# Linewidth and quality factor of antiferromagnetic resonance from two spins

Consider an easy-axis antiferromagnet with exchange field $B_E$, anisotropy field $B_A\ll B_E$ and equal Gilbert damping $\alpha\ll1$ on both sublattices. The general statement is that its resonance has the full angular-frequency width and quality factor

$$\Delta\omega\simeq2\alpha\gamma B_E,\qquad Q\simeq\frac1\alpha\sqrt{\frac{B_A}{2B_E}},\tag{1}$$

where $\gamma>0$ is the magnitude of the gyromagnetic ratio. We solve a two-spin model in closed form for any $\alpha>0$ and any $B_A/B_E>0$, then recover (1) as a limit. Answer each prompt before reading on.

## 1. The model

Each sublattice is uniform, with a magnetisation of fixed size $M_s$ along a unit vector $\mathbf m_1$ or $\mathbf m_2$. There is no static applied field, dipolar field or thermal noise. A weak drive $\mathbf b(t)$ lies in the $xy$ plane, and all fields are in tesla. The energy per volume, which fixes the conventions for $B_E$ and $B_A$, is

$$E=M_s\left[B_E\,\mathbf m_1\cdot\mathbf m_2-\tfrac12B_A\,(m_{1z}^2+m_{2z}^2)-\mathbf b\cdot(\mathbf m_1+\mathbf m_2)\right].\tag{2}$$

Each spin obeys the Landau–Lifshitz–Gilbert equation

$$\dot{\mathbf m}_j=-\gamma\,\mathbf m_j\times\mathbf B_j+\alpha\,\mathbf m_j\times\dot{\mathbf m}_j,\qquad \mathbf B_j=-\frac1{M_s}\frac{\partial E}{\partial\mathbf m_j}.\tag{3}$$

We expand about the ground state $\mathbf m_1=\hat{\mathbf z}$, $\mathbf m_2=-\hat{\mathbf z}$.

> **Predict.** Tilt one spin slightly while holding the other fixed. How strong is the field about which it precesses?

From (2), $\mathbf B_1=-B_E\mathbf m_2+B_Am_{1z}\hat{\mathbf z}+\mathbf b$, so the static field has strength $B_E+B_A$. Define

$$\omega_E=\gamma B_E,\qquad\omega_A=\gamma B_A,\qquad K=\omega_E+\omega_A.$$

Write $\psi_j=m_{jx}+im_{jy}$ and $b_+=b_x+ib_y$. The operation $\hat{\mathbf z}\times$ then becomes multiplication by $i$. To first order in $\psi_j$ and $b_+$, equation (3) reads

$$\begin{aligned}(1-i\alpha)\dot\psi_1&=+i\,(K\psi_1+\omega_E\psi_2-\gamma b_+),\\(1+i\alpha)\dot\psi_2&=-i\,(K\psi_2+\omega_E\psi_1-\gamma b_+).\end{aligned}$$

With time dependence $e^{i\omega t}$, where positive $\omega$ means anticlockwise rotation about $+z$, this becomes

$$\begin{pmatrix}K-\omega+i\alpha\omega&\omega_E\\\omega_E&K+\omega+i\alpha\omega\end{pmatrix}\begin{pmatrix}\psi_1\\\psi_2\end{pmatrix}=\gamma b_+\begin{pmatrix}1\\1\end{pmatrix}.\tag{4}$$

## 2. Free motion

> **Predict.** In the determinant of (4), the terms in $\omega_E^2$ cancel. Does $\omega_E$ also cancel from the term linear in $\alpha$?

It does not. The determinant is

$$D=(K+i\alpha\omega)^2-\omega^2-\omega_E^2=\omega_0^2-(1+\alpha^2)\omega^2+2i\alpha K\omega,$$

where

$$\omega_0^2=K^2-\omega_E^2=\omega_A(2\omega_E+\omega_A).$$

The undamped frequency $\omega_0$ comes from a difference of squares, while the damping term contains the whole of $K$. Factoring out $1+\alpha^2$ gives the form of a damped oscillator:

$$D=(1+\alpha^2)(\omega_r^2-\omega^2+2i\Gamma\omega),\qquad\omega_r=\frac{\omega_0}{\sqrt{1+\alpha^2}},\qquad\Gamma=\frac{\alpha K}{1+\alpha^2}.\tag{5}$$

Free motion requires $D=0$, so

$$\omega=\pm\Omega+i\Gamma,\qquad\Omega=\sqrt{\omega_r^2-\Gamma^2}=\frac{\sqrt{\omega_0^2-\alpha^2\omega_E^2}}{1+\alpha^2}.\tag{6}$$

For real nonzero $\Omega$ there are two modes of opposite rotation sense. Both decay in amplitude as $e^{-\Gamma t}$.

## 3. The driven line

Take $b_+=b_0e^{i\omega t}$ with $b_0>0$ and $\omega>0$. Cramer's rule applied to (4) gives

$$\psi_{1,2}=\gamma b_+\,\frac{\omega_A\pm\omega+i\alpha\omega}{D}.$$

The transverse part of the Néel vector $(\mathbf m_1-\mathbf m_2)/2$ is therefore $n=(\psi_1-\psi_2)/2=\gamma b_+\omega/D$. We define $\Delta\omega$ as the full width at half maximum of $|n|^2$, and $Q$ as the peak frequency divided by $\Delta\omega$.

> **Predict.** Is the width $\Gamma$ or $2\Gamma$? Does the peak lie at $\Omega$ or at $\omega_r$?

Inserting (5) gives

$$|n|^2=\frac{n_{\max}^2}{1+\left(\dfrac{\omega_r^2-\omega^2}{2\Gamma\omega}\right)^2},\qquad n_{\max}=\frac{b_0}{2\alpha(B_E+B_A)}.$$

The peak lies at $\omega_r$, and the linearisation requires $n_{\max}\ll1$. Half maximum occurs where $\omega^2-\omega_r^2=\pm2\Gamma\omega$. The positive solutions are $\sqrt{\omega_r^2+\Gamma^2}\pm\Gamma$, which differ by $2\Gamma$. Hence

$$\boxed{\;\Delta\omega=\frac{2\alpha\gamma(B_E+B_A)}{1+\alpha^2},\qquad Q=\frac{\omega_r}{2\Gamma}=\frac{\sqrt{1+\alpha^2}}{2\alpha}\,\frac{\sqrt{B_A(2B_E+B_A)}}{B_E+B_A}\;}\tag{7}$$

## 4. Where the enhancement comes from

Setting $B_E=0$ leaves two independent ferromagnetic spins, each with $\omega_r/2\Gamma=Q_F=\sqrt{1+\alpha^2}/(2\alpha)$. Equation (7) can then be written

$$Q=\frac{Q_F}{\eta},\qquad\eta=\frac K{\omega_0}.$$

At equal $\omega_r$ and $\alpha$, the antiferromagnet has $\eta$ times the width $2\Gamma$ of the ferromagnetic spin. For $B_A\ll B_E$, $\eta\simeq\sqrt{B_E/2B_A}$.

> **Predict.** The two sublattices tilt in opposite directions. Do their contributions add in the dissipated power? Do they add in the stored energy?

Equation (3) makes $\dot{\mathbf m}_j$ perpendicular to $\mathbf B_j-(\alpha/\gamma)\dot{\mathbf m}_j$. The dissipated power per volume, $P=M_s\sum_j\mathbf B_j\cdot\dot{\mathbf m}_j$, is thus a sum of squares. For precession at frequency $\omega$,

$$P=\frac{\alpha M_s}{\gamma}\sum_j|\dot{\mathbf m}_j|^2=\frac{\alpha M_s}{\gamma}\,\omega^2\left(|\psi_1|^2+|\psi_2|^2\right).\tag{8}$$

The stored energy follows from expanding (2) to second order without drive:

$$\delta E=\frac{M_s}{2\gamma}\left[K\left(|\psi_1|^2+|\psi_2|^2\right)+2\omega_E\,\mathrm{Re}\,\psi_1^*\psi_2\right].$$

For the undamped mode at $\omega_0$, multiply the rows of (4) by $\psi_1^*$ and $\psi_2^*$ and add them. The bracket reduces to a difference:

$$\delta E=\frac{M_s\omega_0}{2\gamma}\left(|\psi_1|^2-|\psi_2|^2\right).$$

The first row of (4) gives $\psi_2/\psi_1=-(K-\omega_0)/\omega_E$. Since $\omega_E^2=(K-\omega_0)(K+\omega_0)$,

$$\frac{|\psi_1|^2+|\psi_2|^2}{|\psi_1|^2-|\psi_2|^2}=\frac K{\omega_0}=\eta.$$

To first order in $\alpha$ the energy therefore decays at the rate $P/\delta E=2\alpha\omega_0\eta=2\alpha K$, in agreement with $2\Gamma$. Strong exchange makes the two amplitudes nearly equal, so their contributions nearly cancel in the energy while adding in the loss.

## 5. Comparison with the general statement

With $r=B_A/B_E$, equation (7) factorises into (1) and correction factors:

$$\Delta\omega=2\alpha\gamma B_E\;\frac{1+r}{1+\alpha^2},\qquad Q=\frac1\alpha\sqrt{\frac{B_A}{2B_E}}\;\frac{\sqrt{(1+\alpha^2)(1+r/2)}}{1+r}.$$

Both factors tend to 1 as $r\to0$ and $\alpha\to0$. This establishes (1) for small, uniform oscillations under the premises of Section 1.

## 6. A model detector film

As a stand-in for a Cr₂O₃ film used as a sub-terahertz detector, take a model film whose signal is proportional to $|n|^2$. Its assumed parameters (case A) are $\gamma/2\pi$ = 28 GHz/T, $B_E$ = 250 T, $B_A$ = 0.07 T and $\alpha$ = 0.0002. The results belong to the model and are not measured properties of Cr₂O₃.

The line lies at $f_r=\omega_r/2\pi$ = 165.7 GHz and has the width $\Delta f=\Delta\omega/2\pi$ = 2.80 GHz. The enhancement $\eta$ = 42.3 lowers the quality factor from $Q_F$ = 2500 to $Q$ = 59.1. The free amplitude decays in a time $1/\Gamma$ = 114 ps. A drive of 0.1 mT gives $n_{\max}$ = 0.00100, which meets the condition for linearity.

In the steady state the absorbed power equals (8), which becomes

$$P=\frac{2\alpha M_s}{\gamma}\left[\omega_A^2+(1+\alpha^2)\omega^2\right]|n|^2.$$

Its half-maximum points, found numerically, are 2.8018 GHz apart, against 2.8008 GHz for $|n|^2$. In case A, absorption thus gives the same width to within one percent.

> **Predict.** If $B_A$ is made four times larger, what happens to the width and to $Q$?

Cases B to D each replace one parameter of case A by another assumed value.

| Case | $B_A$ (T) | $\alpha$ | $f_r$ (GHz) | $\Delta f$ from (7) (GHz) | $\Delta f$ from (1) (GHz) | $Q$ from (7) | $Q$ from (1) |
|---|---|---|---|---|---|---|---|
| A | 0.07 | 0.0002 | 165.7 | 2.801 | 2.800 | 59.15 | 59.16 |
| B | 0.28 | 0.0002 | 331.4 | 2.803 | 2.800 | 118.2 | 118.3 |
| C | 50 | 0.0002 | 4643 | 3.360 | 2.800 | 1382 | 1581 |
| D | 0.07 | 0.05 | 165.5 | 698.4 | 700.0 | 0.2369 | 0.2366 |

To within one percent, case B keeps the width of case A and doubles its $Q$: the gain comes from the higher frequency. Equations (1) and (7) agree to within one percent in cases A, B and D. In case C, with $r$ = 0.20, equation (1) underestimates the width and overestimates $Q$.

The quality factor $Q$ is plotted against $r=B_A/B_E$ at fixed $\alpha$ = 0.0002, with cases A to C marked. For $r\ll1$, as in cases A and B, the full result (7) follows the $\sqrt r$ law of (1). Near case C it bends away and then levels off at the ferromagnetic value $Q_F$ = 2500 as $\eta\to1$, whereas (1) keeps rising.

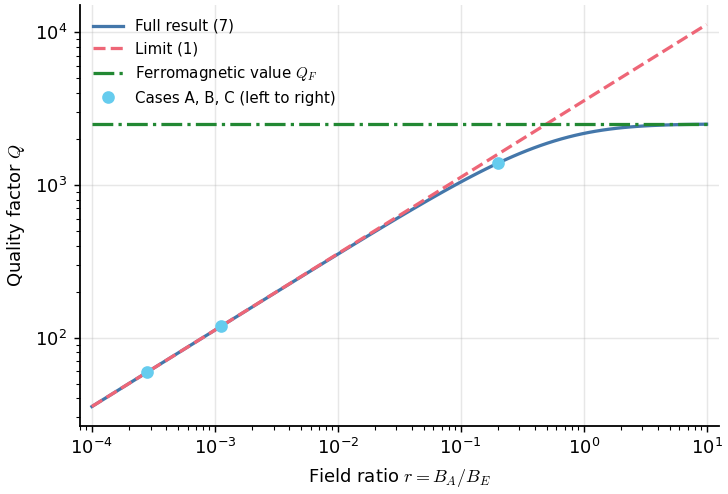

> **Predict.** Is $\alpha\ll1$ enough to make the film ring after the drive is switched off?

It is not. By (6), $\Omega^2=\Gamma^2(4Q^2-1)$, so free oscillation requires $Q>1/2$. Equivalently,

$$\alpha<\alpha_c=\frac{\omega_0}{\omega_E}=\sqrt{r(2+r)}.$$

For the fields of case A, $\alpha_c$ = 0.0237, so case D is overdamped although its $\alpha$ is small. For $B_A\ll B_E$, a frequency-selective detector with $Q\gg1$ needs the stronger condition $\alpha\ll\sqrt{B_A/2B_E}$.